Mode splitting by a quarter-wave mechanical coupler

Two equal resonators joined by an extensional bar have two coupled modes. I want their frequency difference when the bar is a quarter wavelength long at the frequency of the uncoupled resonators. The target is

Δf/f₀ = A √(Eρ) / (ω₀ m),

to first order in the coupling, with the mean of the two frequencies unshifted to that order. I also work out the second order, so that the size of the error is known, and I obtain m for a disk from its mode shape.

1. Premises and conventions

I assume the following.

(a) Each resonator moves in one mode of angular frequency ω₀ = 2πf₀. Its other modes are left out of the model.

(b) The bar is uniform, with section A, length L, Young's modulus E and density ρ. It carries one-dimensional extensional motion, so lateral inertia is left out.

(c) Everything is linear and lossless, and the outer world exerts no force that depends on the motion.

(d) The joints are points, and the bar pushes along the line that connects them.

The x axis runs along the bar from resonator 1 at x = 0 to resonator 2 at x = L. The displacements u₁ and u₂ of the two coupling points are both positive towards +x. In a coupled mode everything varies as cos ωt, and I use the same letters for the amplitudes.

The modal mass m needs a definition, because different points of a resonator move by different amounts. Let the mode shape φ be scaled so that its component along x is 1 at the coupling point. The displacement field is then u₁(t) φ, and the kinetic energy is

T = ½ m (du₁/dt)², with m = ∫ ρ |φ|² dV over the resonator.

The free mode oscillates at ω₀, so its potential energy must be V = ½ m ω₀² u₁². A force F on the coupling point along x does the virtual work F δu₁. Lagrange's equation therefore gives

m d²u₁/dt² + m ω₀² u₁ = F.

For harmonic motion the two resonators obey

m(ω₀² − ω²) u₁ = F₁,  m(ω₀² − ω²) u₂ = F₂,  (1)

where F₁ and F₂ are the forces of the bar on the resonators.

2. The bar as a two-port

The tension in the bar is N = EA ∂u/∂x. Newton's law for a slice of the bar is ρA ∂²u/∂t² = ∂N/∂x. With harmonic motion this becomes

u″ + q² u = 0, q = ω/c, c = √(E/ρ).

The solution that equals u₁ at x = 0 and u₂ at x = L is

u(x) = [u₁ sin q(L − x) + u₂ sin qx] / sin qL,  (2)

provided that sin qL ≠ 0. Near a quarter wave qL is close to π/2, so the condition holds there.

A bar in tension pulls resonator 1 towards +x and resonator 2 towards −x. Hence F₁ = EA u′(0) and F₂ = −EA u′(L). I write θ = qL and differentiate (2):

u′(0) = q (u₂ − u₁ cos θ)/sin θ,
u′(L) = q (u₂ cos θ − u₁)/sin θ.

The prefactor EAq equals EAω/c = ωA√(Eρ). This suggests the characteristic mechanical impedance of the bar,

Z = A √(Eρ),

whose unit is kg/s. The forces are then

F₁ = Zω (u₂ − u₁ cos θ)/sin θ,
F₂ = Zω (u₁ − u₂ cos θ)/sin θ.  (3)

At θ = π/2 the cosine vanishes, and (3) reduces to F₁ = Zω u₂ and F₂ = Zω u₁. Each resonator then feels a force proportional to the displacement of the other one and no force proportional to its own. This is the reason for choosing a quarter wave: at that frequency the bar couples the resonators without detuning either of them.

3. The two coupled modes

I insert (3) in (1) and collect terms:

a u₁ = b u₂,  a u₂ = b u₁,
a = m(ω₀² − ω²) + Zω cot θ,  b = Zω/sin θ.

A nonzero solution requires a² − b² = 0, so a = b or a = −b. Since b ≠ 0, the first case gives u₁ = u₂, which I call the symmetric mode S. The second gives u₁ = −u₂, the antisymmetric mode A.

The half-angle identities (1 − cos θ)/sin θ = tan(θ/2) and (1 + cos θ)/sin θ = cot(θ/2) turn the two conditions into

S: m(ω₀² − ω²) = Zω tan(θ/2),  (4)
A: m(ω₀² − ω²) = −Zω cot(θ/2).  (5)

Both have a mechanical reading. In mode S the motion is even about the middle of the bar, so u′ = 0 there and the midpoint is free of stress. Each resonator drives a half-bar with a free end. The right side of (4) acts as an added mass Z tan(θ/2)/ω, which lowers the frequency when 0 < θ < π. In mode A the midpoint is at rest. Each resonator drives a half-bar with a clamped end, and the right side of (5) acts as an added stiffness Zω cot(θ/2), which raises the frequency in the same range of θ.

At θ = π/2 the tangent and the cotangent are both 1. The mass loading in one mode and the stiffness loading in the other then have equal magnitude.

4. First order in the coupling

I now fix the length by the uncoupled frequency:

L = λ/4 = πc/(2ω₀), so θ = (π/2)(ω/ω₀).

With s = ω/ω₀ and the dimensionless coupling

κ = Z/(m ω₀) = A √(Eρ)/(ω₀ m),

division of (4) and (5) by m ω₀² gives

S: 1 − s² = κ s tan(πs/4),  (6)
A: 1 − s² = −κ s cot(πs/4).  (7)

At κ = 0 both have the root s = 1. The derivative of 1 − s² there is −2, which is not zero. By the implicit function theorem each equation therefore has one smooth root branch through s = 1 for small κ, and I may expand it in powers of κ.

Put s = 1 + ε. To first order the left sides are −2ε. On the right there is already a factor κ, so the rest is evaluated at s = 1, where the tangent and cotangent are 1. Thus

S: −2ε = κ, so ω_S = ω₀(1 − κ/2),
A: −2ε = −κ, so ω_A = ω₀(1 + κ/2).

The difference and the mean are

(ω_A − ω_S)/ω₀ = κ,  (ω_A + ω_S)/(2ω₀) = 1,

both to first order. Since frequency and angular frequency differ by the factor 2π, I have

Δf/f₀ = A √(Eρ)/(ω₀ m).  (8)

This is the required result. The splitting in absolute terms is Δf = Z/(2πm). For fixed Z and m it does not contain the resonator frequency.

5. Second order

The phase θ changes slightly between the two modes, and (8) ignores this. To find the consequence I keep the next terms:

tan(π/4 + πε/4) = 1 + (π/2)ε + …,
cot(π/4 + πε/4) = 1 − (π/2)ε + ….

For mode S I set ε = −κ/2 + βκ². The left side of (6) is −2ε − ε², whose κ² coefficient is −2β − 1/4. The right side is κ(1 + ε)(1 + πε/2 + …), whose κ² coefficient is −(1 + π/2)/2. Equating them,

2β = (1 + π/2)/2 − 1/4, so β = (1 + π)/8.

For mode A I set ε = κ/2 + γκ². The left side again contributes −2γ − 1/4. The right side is −κ(1 + ε)(1 − πε/2 + …), which contributes −(1 − π/2)/2. Hence

2γ = (1 − π/2)/2 − 1/4, so γ = (1 − π)/8.

Subtracting and averaging the two roots gives

Δf/f₀ = κ − (π/4)κ² + O(κ³),  (9)
mean frequency/f₀ = 1 + κ²/8 + O(κ³).  (10)

The correction in (9) has a simple meaning. The mass of the bar is M_b = ρAL = πρAc/(2ω₀). Because ρc = √(Eρ), this is M_b = πZ/(2ω₀) = (π/2)κm. So (9) can be written as

Δf/f₀ = κ[1 − M_b/(2m)] + O(κ³).

Weak coupling thus means a bar much lighter than the modal mass.

6. What a length error does

I can test the role of the quarter wave by letting the bar have another length. Let θ₀ = ω₀L/c, with sin θ₀ ≠ 0. The first-order step of section 4, applied to (4) and (5), gives

ω_S/ω₀ = 1 − (κ/2) tan(θ₀/2),
ω_A/ω₀ = 1 + (κ/2) cot(θ₀/2).

Using tan(θ₀/2) + cot(θ₀/2) = 2/sin θ₀ and cot(θ₀/2) − tan(θ₀/2) = 2 cot θ₀, I find

(ω_A − ω_S)/ω₀ = κ/sin θ₀,
mean shift/ω₀ = (κ/2) cot θ₀.  (11)

The mean is unshifted to first order when cot θ₀ = 0, that is, for an odd number of quarter waves. At those lengths the magnitude of the splitting also has its minimum, κ. For three quarter waves sin θ₀ = −1, so the magnitude is the same but mode S lies above mode A.

Now let the length be (1 + η)λ/4 with small η. Then θ₀ = (π/2)(1 + η), and (11) becomes

splitting: κ/cos(πη/2) = κ(1 + π²η²/8 + …),
mean shift: −(κ/2) tan(πη/2) = −(π/4)κη + ….

A length error enters the splitting in second order and the mean frequency in first order.

The bar length L, in units of λ/4, is varied in the plot at fixed ω₀, c and κ, and the curves show the first-order splitting and mean shift of (11), both in units of κω₀. At the quarter wave the splitting has a flat minimum, whereas the mean shift passes through zero with a finite slope.

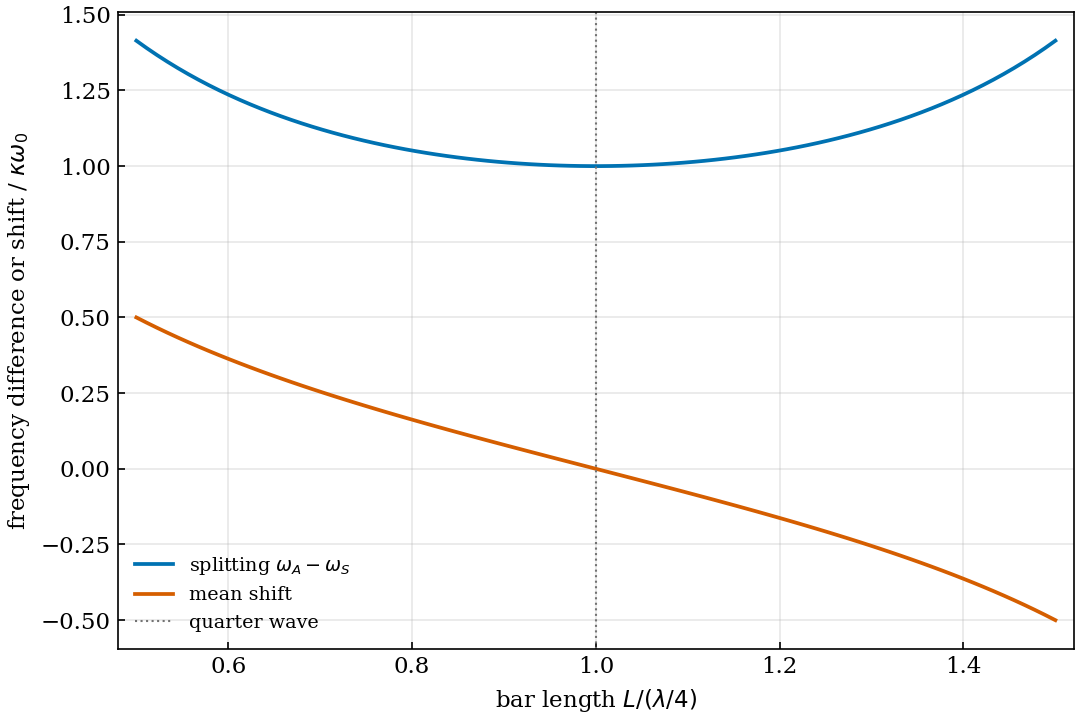

7. The modal mass of a disk

For a disk I need m at the rim. I take a thin, flat, isotropic disk of radius R, thickness t and Poisson ratio ν, in plane stress, with purely radial motion u_r(r). It has the same E and ρ as the bar. The stresses are

σ_r = [E/(1 − ν²)](u_r′ + νu_r/r),
σ_φ = [E/(1 − ν²)](u_r/r + νu_r′).

The radial momentum balance is σ_r′ + (σ_r − σ_φ)/r = −ρω₀²u_r. When the stresses are inserted, the terms with ν cancel and leave

u_r″ + u_r′/r − u_r/r² + h²u_r = 0, h = ω₀/c_p, c_p = √[E/(ρ(1 − ν²))].

The solution that is finite at the centre is J₁(hr). The rim is free, so σ_r(R) = 0. With ζ = hR this reads

ζJ₁′(ζ) + νJ₁(ζ) = 0.  (12)

Since J₁′(ζ) = J₀(ζ) − J₁(ζ)/ζ, it is the same as ζJ₀(ζ) = (1 − ν)J₁(ζ). I use the smallest positive root, which belongs to the first radial mode. The disk radius follows as R = ζc_p/ω₀.

Scaled to unit displacement at the rim, the mode shape is J₁(hr)/J₁(ζ). The definition of m in section 1 gives

m = 2πρt ∫₀ᴿ r J₁²(hr) dr / J₁²(ζ).

For the integral I start from Bessel's equation z²y″ + zy′ + (z² − 1)y = 0 with y = J₁(z), and multiply by 2y′. The result is

d(zy′)²/dz + (z² − 1) d(y²)/dz = 0.

Integration from 0 to ζ, by parts in the second term, gives

2∫₀^ζ z y² dz = ζ²y′(ζ)² + (ζ² − 1)y(ζ)².

The lower limits vanish because y(0) = 0. From (12), ζ²y′(ζ)² = ν²y(ζ)². The integral over r is the integral over z divided by h² = ζ²/R², and therefore

m = πR²tρ [1 − (1 − ν²)/ζ²].  (13)

The bracket is the ratio of the modal mass to the disk mass.

If the bar has width w and the same thickness t as the disk, then A = wt. Inserting (13) and ω₀R = ζc_p in κ gives

κ = (w/R) ζ√(1 − ν²) / {π[ζ² − (1 − ν²)]}.  (14)

The thickness has cancelled. For a given ν, the fractional splitting is set by the ratio of bar width to disk radius.

A remark on signs is needed for a disk pair. The bar joins the facing rim points, so outward motion of disk 1 is towards +x and outward motion of disk 2 is towards −x. In mode S, with u₁ = u₂, one disk expands while the other contracts. In mode A both expand together. For a single quarter-wave bar the mode with the disks breathing in phase is therefore the upper one.

8. Numerical illustration: a polysilicon disk pair

The model is a pair of equal disks whose uncoupled first radial mode lies at f₀ = 150 MHz. I treat polysilicon as isotropic with assumed values E = 160 GPa, ρ = 2300 kg/m³ and ν = 0.22. The thickness of disks and bar is an assumed 2 µm, and the bar width is an assumed 1 µm. The results belong to this model.

First the disk. The smallest root of (12) is ζ = 1.998, which gives R = 18.1 µm. The bracket in (13) is 0.762, and the modal mass at the rim is m = 3.61 × 10⁻¹² kg.

Then the bar. Its wave speed is c = 8340 m/s, so a quarter wave is L = 13.9 µm. Its impedance is Z = 3.84 × 10⁻⁵ kg/s.

The coupling is κ = Z/(ω₀m) = 0.0113. Equation (8) then gives the splitting

Δf = κf₀ = 1.689 MHz.

To check the expansion I solve (6) and (7) numerically:

f_S = 149.165 MHz (disks in opposite phase),
f_A = 150.840 MHz (disks in phase),
f_A − f_S = 1.675 MHz.

The first-order splitting is too large by 0.88 percent. The second-order formula (9) gives 1.674 MHz. The mean of the two roots lies 2.3 kHz above f₀, which is less than a hundredth of the splitting.

As a separate check of the bar algebra, I replace the bar by 20 linear finite elements between the same two modal masses and springs. The two lowest eigenfrequencies of that matrix problem differ by 1.674 MHz, which agrees with the difference of the roots to within half a percent.